# Polaron parameters from three bandwidths

**Student:** The problem gives the width $W$ of the coherent hole band in a model molecular crystal of the naphthalene kind. The values are made for the exercise and rounded. Each has an independent relative standard error $\sigma$ of 0.5 %, rounding included.

| Index $i$ | Temperature $T_i$ (K) | Width $W_i$ (meV) |
|---|---|---|
| 0 | 0 | 2.68 |
| 1 | 150 | 2.32 |
| 2 | 300 | 1.19 |

I am to find the bare hopping, the phonon energy and the coupling. How can the bare hopping follow from data on a dressed hole?

**Lecturer:** Through the temperature dependence. Take the Holstein model with one hole on a long periodic chain of spacing $a$, and one harmonic vibration of frequency $\omega$ on each molecule:

$$H=-t\sum_j\left(c_{j+1}^\dagger c_j+\text{h.c.}\right)+\hbar\omega\sum_j b_j^\dagger b_j+g\hbar\omega\sum_j n_j\left(b_j+b_j^\dagger\right).$$

The fermion operator $c_j^\dagger$ creates the hole, $n_j=c_j^\dagger c_j$, and the boson operator $b_j^\dagger$ creates a phonon. Energies are hole energies, spin is suppressed, $t>0$, and $g$ is real and dimensionless. We assume that $t$, $g$ and $\omega$ are independent of temperature and that $t\ll\hbar\omega$.

Now apply the Lang–Firsov transformation $\tilde H=e^SHe^{-S}$, with $S=g\sum_j n_j(b_j^\dagger-b_j)$. The commutators $[S,b_j]=-gn_j$ and $[S,c_j]=-g(b_j^\dagger-b_j)c_j$ give

$$e^Sb_je^{-S}=b_j-gn_j,\qquad e^Sc_je^{-S}=c_jX_j,\qquad X_j=e^{-g(b_j^\dagger-b_j)}.$$

The linear coupling cancels. Since $n_j^2=n_j$,

$$\tilde H=-t\sum_j\left(c_{j+1}^\dagger c_jX_{j+1}^\dagger X_j+\text{h.c.}\right)+\hbar\omega\sum_j b_j^\dagger b_j-E_p\sum_j n_j,$$

so each site energy drops by $E_p=g^2\hbar\omega$.

**Student:** But a unitary transformation preserves the spectrum. You have moved the difficulty into the hopping, and nothing has narrowed.

**Lecturer:** The approximation comes now. We replace $X_{j+1}^\dagger X_j$ by its thermal average over free phonons. At $T=0$ this is first-order degenerate perturbation theory in $t$, because the zero-phonon states lie $\hbar\omega$ below the rest. At $T>0$ it is our premise for the coherent band: we keep the hops that leave every phonon number unchanged and average their amplitudes.

Normal ordering gives $X=e^{-g^2/2}e^{-gb^\dagger}e^{gb}$. In a state with $\nu$ phonons, therefore, $\langle\nu|X|\nu\rangle=e^{-g^2/2}L_\nu(g^2)$, where $L_\nu$ is a Laguerre polynomial. With $q=e^{-\hbar\omega/k_BT}$, the Laguerre generating function yields

$$\langle X\rangle=e^{-g^2/2}(1-q)\sum_{\nu=0}^\infty q^\nu L_\nu(g^2)=e^{-g^2(\bar\nu+1/2)},\qquad \bar\nu=\frac{q}{1-q}.$$

A hop involves two independent oscillators, so this factor enters twice:

$$t_{\rm eff}=t\,e^{-g^2(2\bar\nu+1)}=t\exp\left[-g^2\coth\frac{\hbar\omega}{2k_BT}\right].$$

The band is $E(k)=-E_p-2t_{\rm eff}\cos ka$, of width $W=4t_{\rm eff}$. Its curvature at $k=0$ gives the mass $m^*=\hbar^2/(2t_{\rm eff}a^2)$. Relative to the bare band mass $m=\hbar^2/(2ta^2)$, this is $m^*/m=e^{g^2}$ at $T=0$.

**Student:** Then $W_0=4te^{-g^2}$ cannot distinguish weak hopping from strong coupling.

**Lecturer:** Correct, but ratios of widths eliminate $t$. Define

$$y_i=\ln\frac{W_0}{W_i}=2g^2\bar\nu(T_i),\qquad i=1,2.$$

Our temperatures satisfy $T_2=2T_1$. With $u=e^{\hbar\omega/k_BT_2}$, the occupations are $\bar\nu(T_2)=1/(u-1)$ and $\bar\nu(T_1)=1/(u^2-1)$. Hence $r=y_2/y_1=u+1$, which eliminates $g$ as well. Working backwards,

$$\hbar\omega=k_BT_2\ln(r-1),\qquad g^2=\frac{y_2(r-2)}{2},\qquad t=\frac{W_0}{4}e^{g^2}.$$

**Student:** Three parameters for three numbers. Surely that fits anything.

**Lecturer:** Positive $\omega$ and $g^2$ require $y_1>0$ and $r>2$, so data can contradict the model. When both conditions hold, the solution is unique and leaves no residual with which to test the premises.

Here $y_1$ is 0.1442, $y_2$ is 0.8119 and $r$ is 5.63, so both hold. We obtain a phonon energy of 39.6 meV, a coupling $g^2$ of 1.47 and a bare hopping of 2.92 meV.

Temperature separates weak hopping from strong coupling, as the plot of $W=4t_{\rm eff}$ against $T$ shows. The curve with the inferred parameters passes through the three given widths by construction; the other two have $g^2$ halved and doubled at the same phonon energy of 39.6 meV, with $t$ adjusted to keep $W_0$ at 2.68 meV. The curves coincide while $k_BT\ll\hbar\omega$, but once phonons are excited, a stronger coupling gives a narrower band.

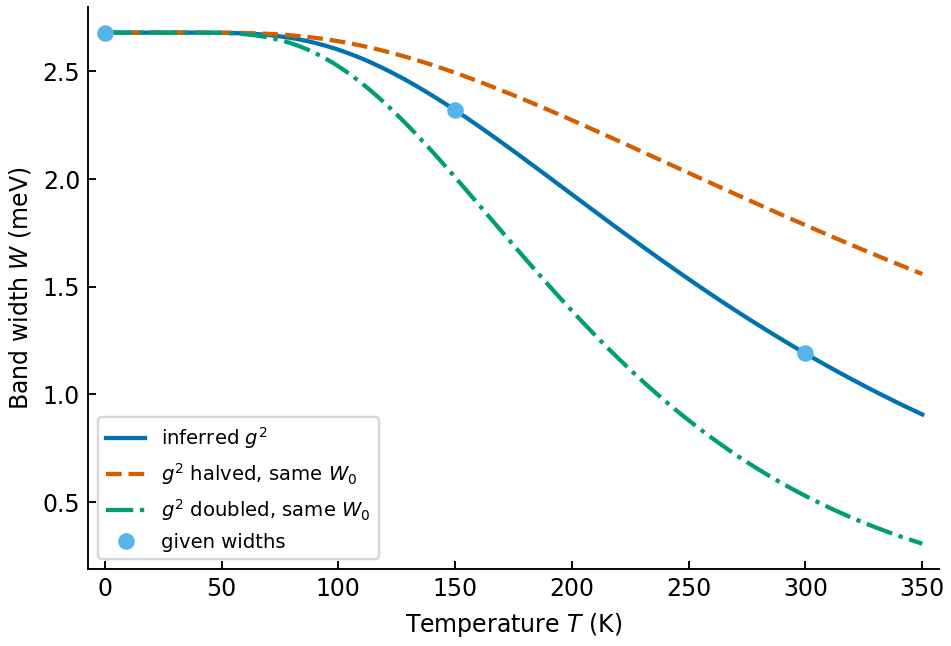

**Student:** And I suppose these are as precise as the widths?

**Lecturer:** Propagate the errors to first order. Let $\epsilon_i=\delta W_i/W_i$. Then $\delta y_1=\epsilon_0-\epsilon_1$ and $\delta y_2=\epsilon_0-\epsilon_2$, so the two logarithms share the error of $W_0$. From $\delta r=(\delta y_2-r\,\delta y_1)/y_1$,

$$\frac{\delta\omega}{\omega}=\frac{(1-r)\epsilon_0+r\epsilon_1-\epsilon_2}{y_1(r-1)\ln(r-1)}.$$

Writing $g^2=y_2^2/(2y_1)-y_2$ gives $\delta(g^2)=-\tfrac12r^2\,\delta y_1+(r-1)\,\delta y_2$, or

$$\delta(g^2)=\left(r-1-\frac{r^2}{2}\right)\epsilon_0+\frac{r^2}{2}\epsilon_1-(r-1)\epsilon_2.$$

The remaining errors follow:

$$\frac{\delta t}{t}=\epsilon_0+\delta(g^2),\qquad \frac{\delta E_p}{E_p}=\frac{\delta\omega}{\omega}+\frac{\delta(g^2)}{g^2},\qquad \frac{\delta(m^*/m)}{m^*/m}=\delta(g^2).$$

Each has the form $\sum_iC_i\epsilon_i$. For independent errors its standard deviation is $A\sigma$, with the amplification $A=(\sum_iC_i^2)^{1/2}$.

| Error | $C_0$ | $C_1$ | $C_2$ | $A$ |
|---|---|---|---|---|
| $\delta\omega/\omega$ | -4.5 | 5.5 | -1.0 | 7.2 |
| $\delta(g^2)$ | -11.2 | 15.8 | -4.6 | 19.9 |
| $\delta t/t$ | -10.2 | 15.8 | -4.6 | 19.4 |
| $\delta E_p/E_p$ | -12.1 | 16.3 | -4.1 | 20.7 |

The width $W_1$ has the largest weight in every row, so it is the one to improve first. The results with their standard errors are:

| Quantity | Inferred value |
|---|---|
| $\hbar\omega$ | (39.6 ± 1.4) meV |
| $g^2$ | 1.47 ± 0.10 |
| $t$ | (2.92 ± 0.28) meV |
| $E_p$ | (58 ± 6) meV |
| $m^*/m$ at $T=0$, leading order | 4.4 ± 0.4 |

**Student:** I object to the error of $E_p$. Adding the relative errors of $\omega$ and $g^2$ in quadrature gives 7.7 %, and you have 10.4 %.

**Lecturer:** Quadrature presumes uncorrelated errors. The correlation coefficient of two inferred quantities is the scalar product of their rows of $C_i$, divided by both amplifications. For $\omega$ and $g^2$ it is 0.993, so their relative errors add almost linearly.

**Student:** What if all three widths share a wrong scale factor?

**Lecturer:** It cancels in $y_1$ and $y_2$. It multiplies $t$ and leaves $\omega$, $g^2$, $E_p$ and $e^{g^2}$ unchanged.

**Student:** You also assumed $t\ll\hbar\omega$ before knowing either. The inferred ratio is 0.074. Why should that be small enough for the mass?

**Lecturer:** We can calculate the next order at $T=0$. Two hops that return the hole to its starting site shift the energy independently of $k$. Two hops in the same direction connect zero-phonon states through an intermediate state with $\nu\ge1$ phonons on the middle molecule, at an energy cost $\nu\hbar\omega$. Each outer molecule contributes $e^{-g^2/2}$, and the middle one contributes $|\langle\nu|X^\dagger|0\rangle|^2=e^{-g^2}g^{2\nu}/\nu!$. Second-order perturbation theory thus adds $-2t_2\cos 2ka$ to the band, with

$$t_2=\frac{t^2e^{-2g^2}}{\hbar\omega}\sum_{\nu=1}^\infty\frac{g^{2\nu}}{\nu\,\nu!}.$$

**Student:** Then your formula for $W_0$ is spoiled, and the inversion with it.

**Lecturer:** The slope of the band is now $2a\sin ka\,(t_{\rm eff}+4t_2\cos ka)$. Our parameters give 0.15 for $4t_2/t_{\rm eff}$, which is below 1, so the extrema stay at $k=0$ and $k=\pi/a$. The new term is equal at those two points, and $W_0$ is unchanged at this order. The curvature does change:

$$\frac{m^*}{m}=\frac{e^{g^2}}{1+4t_2/t_{\rm eff}}.$$

The model's mass ratio falls from 4.4 to 3.8, a shift larger than the propagated standard error of 0.4. At fixed $g$, the correction $4t_2/t_{\rm eff}$ is proportional to $t/\hbar\omega$, so $m^*/m=e^{g^2}$ is the zero-temperature result in the limit $t/\hbar\omega\to0$.